Joule heating and the Black exponent: a wrong attempt and its repair

It is wrong to put the ambient temperature into the activation term of Black's law when a line heats itself. The attempt in Section 2 does so, and it reaches the wrong answer that the slope of a lifetime plot equals the Black exponent at every current.

1. Premises

Take the median time to failure of a line to follow Black's law,

t_f = A j^(−n) exp(E/kT).   (1)

Here j is the direct current density, T the absolute temperature of the metal and k Boltzmann's constant. The prefactor A, the exponent n and the activation energy E > 0 are independent of j and T. The line sits in an oven at a fixed ambient temperature T₀, and its own current raises it to T = T₀ + ΔT. The rise ΔT is taken as steady, uniform along the line and unchanged until failure.

Let the resistivity be linear in temperature, ρ = ρ₀(1 + aΔT). Both ρ₀ and the coefficient a ≥ 0 are referred to T₀. A line of cross-section S dissipates j²ρS per unit length. With a constant thermal resistance R_th to the ambient, defined as temperature rise per power per unit length, the heat balance is

ΔT = b j² (1 + aΔT),   where b = R_th S ρ₀.   (2)

Solving for the rise gives

ΔT = b j²/(1 − a b j²),   (3)

which is a finite, positive steady state for 0 < a b j² < 1.

The quantity sought is the apparent exponent, the downward slope of the log-log lifetime plot:

n_app = −d(ln t_f)/d(ln j) at fixed T₀.   (4)

The example is a model Cu line at an ambient of 300 °C, so T₀ = 573.15 K. At the stress current density j₁ it heats itself by ΔT₁ = 10 K and reaches T₁ = 583.15 K. We assume n = 1, E = 0.9 eV and a = 0.002 K⁻¹; the numerical results belong to this model and are not measured properties of copper. Equation (2) then fixes b j₁² = 9.80 K.

2. The wrong attempt

Step W1 (wrong). The oven holds the same temperature for every sample, so write

t_f = A j^(−n) exp(E/kT₀).

Step W2. Take the logarithm:

ln t_f = ln A − n ln j + E/kT₀.

Step W3. The last term contains no j, so definition (4) gives

n_app = n.   (wrong)

Step W4. The example should therefore show a straight plot of slope 1. Conversely, the slope found at j₁ may be taken for n and used to carry the lifetime to a current density s times lower:

t_f(j₁/s) = t_f(j₁) s^(n_app).   (wrong)

3. The symptom

The thermal resistance has dropped out of the attempt, and this leads to a contradiction. Compare two lines with the same A, n and E, both carrying j₁. The first sits in an oven at T₀ and heats itself to T₁. The second has an ideal heat sink, R_th = 0, and sits in an oven set to T₁. Both have the same current density and the same metal temperature, so equation (1) gives them the same lifetime. Step W1 instead makes the first outlive the second by the factor

exp[(E/k)(1/T₀ − 1/T₁)] = 1.37.

The fault also shows as curvature of the lifetime plot. The table lists model lifetimes from equations (1) and (3), divided by the lifetime at j₁. The last column is the two-point slope, ln(previous lifetime/this lifetime)/ln 2.

j/j₁ | ΔT (K) | relative lifetime | slope from previous row
1/4 | 0.613 | 5.36 | none
1/2 | 2.46 | 2.53 | 1.08
1 | 10.0 | 1 | 1.34
2 | 42.6 | 0.194 | 2.37

Step W3 requires all three slopes to equal 1. They rise with each doubling of the current, although n is the same constant in every row.

4. The faulty line

The fault is in step W1, in the factor exp(E/kT₀). The temperature in equation (1) is that of the metal, so the step should read

t_f = A j^(−n) exp[E/(k(T₀ + ΔT))],

with ΔT depending on j through equation (3). Steps W2 to W4 follow correctly from W1 and inherit its error. Holding the oven fixed does not hold the line temperature fixed when the current changes.

At j₁ the rise is 1.74 % of T₀, but the exponential multiplies this fraction by E/kT₁ = 17.9. The argument of the exponential is therefore too large by

(E/k)(1/T₀ − 1/T₁) = (E/kT₁)(ΔT₁/T₀) = 0.312.

5. The mended derivation

Take the logarithm of equation (1), keeping the line temperature:

ln t_f = ln A − n ln j + E/kT.

At fixed ambient dT = d(ΔT), and the derivative of 1/T with respect to T is −1/T². Definition (4) becomes

n_app = n + (E/kT²) d(ΔT)/d(ln j).   (5)

Differentiating equation (3) gives

d(ΔT)/d(ln j) = 2b j²/(1 − a b j²)².

Equations (2) and (3) together give 1/(1 − a b j²) = 1 + aΔT, so

d(ΔT)/d(ln j) = 2ΔT(1 + aΔT).   (6)

The factor 2 comes from the j² in the dissipated power. The factor 1 + aΔT comes from feedback: a hotter line has a higher resistivity and dissipates more at the same current. Inserting equation (6) in equation (5) gives the result,

n_app = n + 2EΔT(1 + aΔT)/(kT²),   with T = T₀ + ΔT.   (7)

It holds under the premises of Section 1, for a b j² < 1. The added term is positive and tends to zero with ΔT, so the answer of step W3 is the limit of vanishing self-heating.

To see how the slope varies with current, differentiate the part of equation (7) that depends on ΔT:

d/d(ΔT) of [ΔT(1 + aΔT)/T²] = [T₀ + (2aT₀ − 1)ΔT]/T³.

In the example 2aT₀ = 2.29, which exceeds 1, so this derivative is positive. Since ΔT rises with j, so does n_app, which accounts for the curvature in the table.

If E and each sample's ΔT are known, the curvature can be removed by referring every lifetime to the ambient:

t* = t_f exp[(E/k)(1/T₀ − 1/T)] = A j^(−n) exp(E/kT₀).   (8)

The log-log plot of t* against j is straight, with downward slope n. The formula of step W1 thus describes t*, and the attempt mistook it for t_f.

6. The size of the error

Exponent. At 300 °C ambient with 10 K of self-heating, E/kT₁² = 0.0307 K⁻¹ and 2ΔT₁(1 + aΔT₁) = 20.4 K. Their product is 0.627, so

n_app = 1.63, against the attempt's 1.

Heating supplies 38.5 % of the local slope. Reading that slope as the Black exponent overstates n by 62.7 %.

Lifetime at stress. With the correct A, n and E, step W1 overstates the lifetime at j₁ by the factor 1.37.

Extrapolation. Lower the current density by a factor s = 10 at the same ambient. The rise falls to 0.0981 K and the line temperature to T₂ = 573.25 K. Equation (1) gives

t_f(j₁/s)/t_f(j₁) = sⁿ exp[(E/k)(1/T₂ − 1/T₁)] = 13.6.

Step W4, using the local slope 1.63, gives 42.3. It promises a lifetime 3.11 times too long. The error is optimistic because the logarithm of the true gain is the integral of n_app over ln j, and step W4 replaces n_app throughout that interval by its largest value, the one at j₁.

Partial repair. Keeping the heating term but writing T₀² in the denominator of equation (7) multiplies that term by (T₁/T₀)². The term is then 3.52 % too large, and the apparent exponent comes out as 1.65 instead of 1.63.

Limit on self-heating. Suppose the uncorrected slope must lie within 0.1 of n. Setting the heating term of equation (7) equal to this tolerance gives a largest permitted rise of 1.58 K. By equation (2), the model line must then be stressed at no more than 0.40 j₁.

The plot below shows n_app from equations (3) and (7) against j/j₁ for the model line at a fixed ambient of 300 °C, with n = 1, E = 0.9 eV and a = 0.002 K⁻¹. At low current the curve approaches the constant value n that step W3 claims for every current. It leaves the tolerance at 0.40 j₁, reaches 1.63 at j₁ and climbs more steeply beyond.

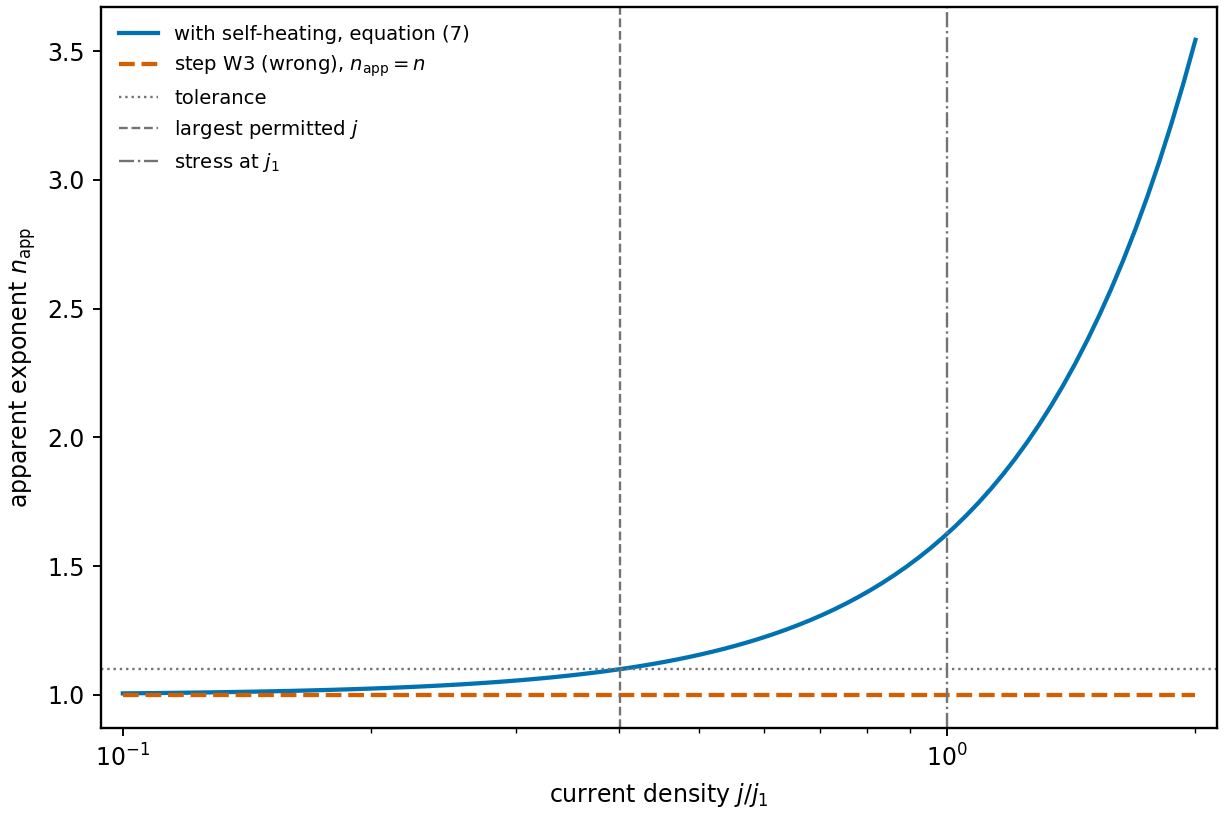

